\section*{Problem}

A measurement microphone has a rigid circular diaphragm of radius $R_p=4\,\mathrm{mm}$ that moves as a piston above a fixed backplate of the same radius. The air gap is $g=20\,\mu\mathrm{m}$. The backplate has $n=120$ evenly spread round holes of radius $a=120\,\mu\mathrm{m}$. For the gas I take an assumed viscosity $\mu=0.018\,\mathrm{mPa\,s}$ and an assumed density $\rho=1.2\,\mathrm{kg/m^3}$. The ambient pressure is $p_0=100\,\mathrm{kPa}$, the temperature $T=300\,\mathrm{K}$, and the band of interest runs from $f_1=100\,\mathrm{Hz}$ to $f_2=1000\,\mathrm{Hz}$.

(a) Find the film resistance $R$, force over velocity.

(b) Find the rms pressure noise that the film causes in the band, referred to the diaphragm.

(c) Keeping gap, plate area and open fraction, find the hole count and hole radius that halve this noise.

\section*{Solution}

\textbf{Premises.} I replace the region served by one hole with a disc of equal area and radius $b$, with no flow across its rim. Then
\begin{equation}
S=\pi R_p^2=n\pi b^2,\qquad q=\frac{a^2}{b^2}=\frac{na^2}{R_p^2},
\end{equation}
where $S$ includes the holes. The flow is thin-film, viscous and incompressible, without slip at the walls. The holes have no resistance of their own, so the excess pressure $p$ is zero at $r=a$ and over the hole. I count $v$ positive when the gap closes, and radial flow positive outward.

\textbf{Flow in the gap.} With $z$ measured across the film, $\mu\,\partial^2u/\partial z^2=dp/dr$ and $u=0$ at both walls give
\begin{equation}
u=\frac{1}{2\mu}\frac{dp}{dr}\,z(z-g),\qquad
Q=\int_0^g u\,dz=-\frac{g^3}{12\mu}\frac{dp}{dr}.
\end{equation}
The closing gap displaces volume at the rate $v$ per unit area, so $(rQ)'=vr$. With $Q(b)=0$,
\begin{equation}
Q=-\frac{v}{2}\,\frac{b^2-r^2}{r}.
\end{equation}
The minus sign is flow toward the hole. I insert this into the previous relation and integrate from $p(a)=0$:
\begin{equation}
p(r)=\frac{6\mu v}{g^3}\left[b^2\ln\frac{r}{a}-\frac{r^2-a^2}{2}\right].
\end{equation}

\textbf{Force.} One cell pushes back with
\begin{align}
F_1&=\int_a^b p\,2\pi r\,dr\\
&=\frac{12\pi\mu v}{g^3}\left[\frac{b^4}{2}\ln\frac{b}{a}-\frac{b^2(b^2-a^2)}{4}-\frac{(b^2-a^2)^2}{8}\right]\\
&=\frac{12\pi\mu v b^4}{g^3}\,B(q),\qquad
B(q)=\frac q2-\frac{q^2}{8}-\frac{\ln q}{4}-\frac38 .
\end{align}
Summing $n$ cells and using $n\pi b^4=S^2/(\pi n)$, I get Skvor's formula
\begin{equation}
R=\frac{nF_1}{v}=\frac{12\mu S^2}{\pi n g^3}\,B(q).
\end{equation}
As a cross-check, the viscous power $\int_a^b(12\mu Q^2/g^3)\,2\pi r\,dr$ equals $F_1v$.

\textbf{(a) Resistance.} The geometry gives $S=50.3\,\mathrm{mm^2}$, $b=365\,\mu\mathrm{m}$, $q=0.108$ and $B=0.234$. Hence
\begin{align}
R&=\frac{12\,(0.018\,\mathrm{mPa\,s})(50.3\,\mathrm{mm^2})^2}{\pi\,(120)(20\,\mu\mathrm{m})^3}\,(0.234)\\
&=(0.181\,\mathrm{N\,s/m})(0.234)=0.0423\,\mathrm{N\,s/m}.
\end{align}

I check the dropped terms at $f_2$, where they are largest in the band. For a mean flow speed $U$, inertia needs a pressure gradient $2\pi f_2\rho U$ and viscosity needs $12\mu U/g^2$. For isothermal gas, the storage rate per area at the cell rim is $2\pi f_2\,g\,p(b)/p_0$, to be compared with $v$. The two ratios are
\begin{align}
\frac{2\pi f_2\rho g^2}{12\mu}&=0.0140,\\
\frac{6\pi f_2\mu b^2}{p_0g^2}\,(q-1-\ln q)&=0.00151.
\end{align}
Both are below one fiftieth. The thinness ratio is $g/(b-a)=0.0816$.

\textbf{(b) Noise.} In thermal equilibrium, with $hf\ll k_BT$, a constant resistance $R$ carries a one-sided force spectral density $4k_BTR$. Equipartition confirms the factor: a free piston of mass $M$ then has
\begin{equation}
\langle v^2\rangle=\int_0^\infty\frac{4k_BTR}{R^2+(2\pi fM)^2}\,df=\frac{k_BT}{M}.
\end{equation}
Dividing the rms force in the band by $S$ gives
\begin{align}
p_{\mathrm{rms}}&=\frac{\sqrt{4k_BTR\,(f_2-f_1)}}{S}\\
&=\frac{\sqrt{4k_B(300\,\mathrm{K})(0.0423\,\mathrm{N\,s/m})(900\,\mathrm{Hz})}}{50.3\,\mathrm{mm^2}}\\
&=15.8\,\mu\mathrm{Pa}.
\end{align}

\textbf{(c) Finer holes.} At fixed $S$, $g$ and $q$, $R\propto1/n$ and therefore $p_{\mathrm{rms}}\propto n^{-1/2}$. Half the noise needs four times the holes, and $q=na^2/R_p^2$ then requires half the radius:
\begin{equation}
n'=4n=480,\qquad a'=\frac a2=60\,\mu\mathrm{m}.
\end{equation}
The resistance drops to $0.0106\,\mathrm{N\,s/m}$ and the noise to $7.90\,\mu\mathrm{Pa}$. The inertia ratio is unchanged and the storage ratio falls by four, because $b$ halves. The thinness ratio doubles to $0.163$.

At every open fraction, the curve for $n=480$ holes lies at half the height of the one for $n=120$. Plotted is the noise $p_{\mathrm{rms}}$ in the band from $f_1$ to $f_2$ against $q$, with the gap $g=20\,\mu\mathrm{m}$, the plate radius $R_p=4\,\mathrm{mm}$, the temperature and the gas viscosity held fixed; the hole radius follows from $q$ and $n$. Both curves fall as the open fraction grows, and the step between them at the marked $q$ is the change made in (c).

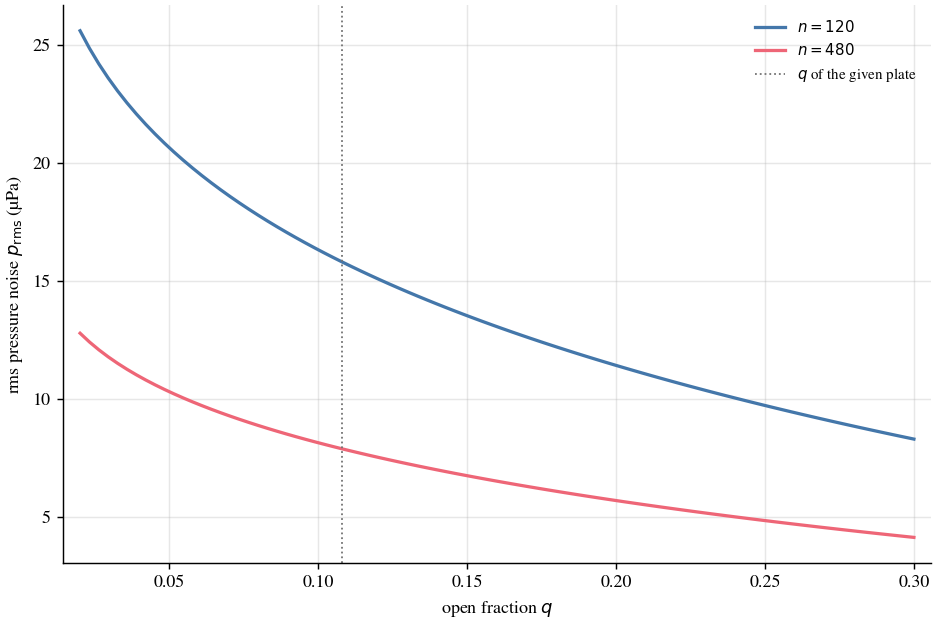

